Ideal resistance–charge product of a lateral 2DEG switch

A lateral AlGaN/GaN power transistor carries its on-state current in a two-dimensional electron gas (2DEG). To block voltage, it removes the 2DEG from the drift region between gate and drain. Two quantities describe this exchange: the on-resistance Ron and the output charge Qoss. This guide derives their product from stated premises. At each "Predict" line, write down your own answer before reading on.

1. Premises and conventions

Geometry. The drift region has length L along x and uniform width W. The coordinate runs from x = 0 at the gate edge to x = L at the drain edge, and current flows along x. The elementary charge q is positive, so an electron carries −q.

On state. The drift region holds n electrons per unit area, the same at every x. Their mobility μ is a constant, independent of position, field and n. The drift region is the sole resistance, so the small on-state voltage Von falls entirely across it.

Off state. The gate is held at a fixed off voltage while the drain-source voltage rises from 0 to V. At zero drain voltage the drift region still holds its full density n. At V the entire 2DEG of the drift region is gone, and every removed electron has left through the drain contact. Any further charge on the drain electrode is set to zero, and so is leakage.

Output charge. Qoss is the charge that flows into the drain terminal during this rise from 0 to V.

Blocking field. The whole voltage V falls across the drift region. Its average lateral field, V/L, may not exceed a usable value Ec. This Ec is a fixed number that does not depend on n or W.

2. The on-resistance

Predict: if the sheet density n doubles, what happens to Ron?

The on-state field has magnitude Von/L, because Von falls evenly along a uniform region. The electrons therefore drift toward the drain with speed

v = μ Von / L.

In a time dt, the electrons within a distance v dt of a cross-section pass through it. They occupy an area W v dt and carry charge of magnitude q n W v dt. The current is this charge divided by dt:

I = q n W v = q n W μ Von / L.

Dividing Von by I gives

Ron = L / (q n μ W).     (1)

Doubling n halves Ron. Doubling W does the same, since each change doubles the number of carriers per unit length.

3. The output charge

Predict: which of the quantities L, W, n and μ will appear in Qoss?

The drift region has area W L and initially holds n W L electrons. All of them leave through the drain contact. An electron leaving the device through the drain is equivalent to a charge +q entering through that terminal, so

Qoss = q n W L.     (2)

The mobility is absent, because (2) counts electrons and does not ask how fast they move.

The same charge can be written with the output capacitance Coss(u) at drain-source voltage u:

Qoss = ∫ Coss(u) du, from u = 0 to u = V.

Equation (2) fixes the value of this integral. Two capacitance curves of different shape thus give the same Qoss if both describe complete removal of the same 2DEG at V.

4. The product

Predict: multiply (1) by (2) in your head. Which symbols survive?

Ron Qoss = [L / (q n μ W)] × [q n W L].

The factors q, n and W each appear once above and once below the line. They cancel:

Ron Qoss = L² / μ.     (3)

A wider device has a lower resistance and a larger charge in the same ratio. A denser 2DEG behaves in the same way. Neither change moves the product, provided that μ and L stay fixed.

Check the units. L² has the unit m², and μ has the unit m²/(V s). Their ratio has the unit V s. On the left, Ω × C = (V/A) × (A s) = V s, as required.

5. A second route through the transit time

Equation (3) can be reached without using (1).

Predict: how long does an electron need to cross the drift region in the on state?

At constant speed v the transit time is

t = L / v = L² / (μ Von).

During one transit time, every electron initially in the drift region leaves at the drain end and is replaced from the source side. The charge passed is therefore the whole mobile charge of the region:

I t = q n W L = Qoss.

Now multiply by Ron = Von / I:

Ron Qoss = (Von / I) × (I t) = Von t = L² / μ.

The product is the on-state voltage multiplied by the on-state transit time. Since t is inversely proportional to Von, the result does not depend on the chosen Von.

6. Bringing in the blocking voltage

So far L is free. The off state restricts it.

Predict: does the restriction set a smallest or a largest length?

The blocked voltage is the integral of the magnitude E(x) of the lateral field, directed from drain to source:

V = ∫ E(x) dx = (average field) × L.

The average may not exceed Ec, so V ≤ Ec L, or

L ≥ V / Ec.

This is a smallest length. The product (3) grows with L, so the smallest product at given μ belongs to

L = V / Ec.     (4)

The condition concerns the average and does not require a uniform field. For example, a field that rises linearly from 0 to 2Ec also gives V = Ec L. Such a profile is admissible here because Ec was defined as a limit on the average.

Insert (4) into (3):

Ron Qoss = V² / (μ Ec²).     (5)

This is the ideal resistance-charge product.

Predict: at fixed μ and Ec, what does doubling V do to the product?

It multiplies the product by 4. The length doubles, and this length enters once through the resistance and once through the charge. Doubling Ec at fixed V and μ halves the length and divides the product by 4. Doubling μ at fixed V and Ec halves the product, because mobility enters through the resistance alone.

7. What if the drift region is too long?

Let L exceed V/Ec, and replace the premise of complete removal by the following one. A section of length D = V/Ec is emptied and takes the whole voltage. The rest, of length L − D, keeps its density n and has no voltage drop.

Predict: does the unused section enter Ron, Qoss or both?

In the on state current must cross the full length, so (1) still contains L. In the off state electrons leave the section D alone, so

Qoss = q n W D.

The product becomes

Ron Qoss = L D / μ = L V / (μ Ec).     (6)

Since L > D, this is larger than D²/μ, the value in (5). The unused section adds resistance without adding output charge. At L = D, equation (6) returns to (5).

8. Can a graded 2DEG beat the uniform one?

Return to complete removal over the whole length L, but let the density be a positive, continuous function n(x). Keep μ the same at every x.

Predict: could a high density at one end and a low density at the other lower the product?

In a graded region, diffusion accompanies drift. Both are included by using φ(x), the electrochemical potential of the electrons divided by −q. It rises by Von from x = 0 to x = L. For small Von, the current entering at the drain is

I = q μ n(x) W dφ/dx.

In steady state I is the same at every x. Solving for dφ/dx and integrating gives

Von = I ∫ dx / [q μ n(x) W],

and hence

Ron = [1/(q μ W)] ∫ dx / n(x).

The electron count gives

Qoss = q W ∫ n(x) dx.

All integrals run from 0 to L. Their product is

Ron Qoss = (1/μ) × A × B, with A = ∫ n(x) dx and B = ∫ dy / n(y).

Write A B as a double integral:

A B = ∫∫ [n(x)/n(y)] dx dy.

Exchanging the names x and y leaves its value unchanged. The average of the two forms is therefore also A B:

A B = ½ ∫∫ [n(x)/n(y) + n(y)/n(x)] dx dy.

For positive numbers a and b,

a/b + b/a = 2 + (a − b)²/(a b).

With a = n(x) and b = n(y), the constant 2 contributes L² after the factor ½. What remains is

A B = L² + ½ ∫∫ [n(x) − n(y)]² / [n(x) n(y)] dx dy.     (7)

The last integrand cannot be negative. Consequently

Ron Qoss ≥ L²/μ.

For a continuous profile, equality requires n(x) = n(y) for all x and y, which means a uniform density. Grading the 2DEG therefore raises the product under these premises.

A linear profile shows the size of the effect. Take n(x) = n₀(1 + x/L), which doubles from one end to the other. Then

A = (3/2) n₀ L and B = (L/n₀) ln 2,

so the product is (3/2) ln 2 = 1.040 times L²/μ. The reversed profile gives the same factor, because reversing x changes neither integral.

Together with L ≥ V/Ec, the inequality gives

Ron Qoss ≥ V² / (μ Ec²).

Equality holds for a uniform 2DEG of length V/Ec. This is the sense in which (5) is ideal.

9. What do contact resistances change?

Restore the uniform 2DEG with complete removal. Add a resistance r/W at each of the two contacts, where r is a constant contact resistance times width. Let the contacts add no output charge.

Predict: which independence is lost, that from W or that from n?

The total resistance is

Ron = L/(q n μ W) + 2r/W.

Multiplying by Qoss = q n W L gives

Ron Qoss = L²/μ + 2 r q n L.     (8)

The width still cancels, but the density remains in the added term. Independence from n thus rests on the premise that the drift region is the sole resistance. With r = 0, equation (8) returns to (3).

10. Numerical illustration

Consider a model AlGaN/GaN transistor that blocks V = 650 V with a usable average lateral field Ec = 1 MV/cm. The 2DEG mobility is assumed to be μ = 2000 cm²/(V s). The uniform-density, complete-removal and zero-contact-resistance premises of section 1 apply.

Predict: which of these three inputs are needed for the drift length?

Voltage and field suffice:

L = V/Ec = 6.50 µm.

Equation (3) then gives the product:

Ron Qoss = L²/μ = 2.11 × 10⁻¹⁰ V s = 211 mΩ nC.

The last step uses 1 mΩ nC = 1 V ps.

To see the cancellation in numbers, compare two layouts with this same length and mobility. Their densities and widths are assumed.

Layout A: n = 10¹³ cm⁻² and W = 50 mm.
Ron = 0.0406 Ω
Qoss = 5.21 × 10⁻⁹ C
Ron Qoss = 2.11 × 10⁻¹⁰ V s

Layout B: n = 8 × 10¹² cm⁻² and W = 100 mm.
Ron = 0.0254 Ω
Qoss = 8.33 × 10⁻⁹ C
Ron Qoss = 2.11 × 10⁻¹⁰ V s

Layout B has the lower resistance and the larger output charge. The two products agree with each other and with V²/(μ Ec²), so for this model the choice of layout moves the switch along a curve of constant Ron Qoss = 211 mΩ nC.

Layouts A and B lie on the same curve, A at the higher on-resistance and B at the larger output charge. The curve shows Ron against Qoss for the ideal product, with V = 650 V, Ec = 1 MV/cm and μ = 2000 cm²/(V s) held fixed.

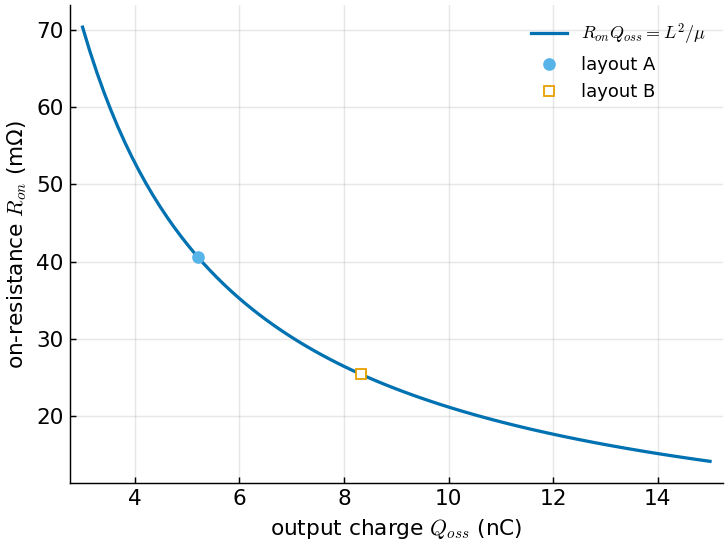

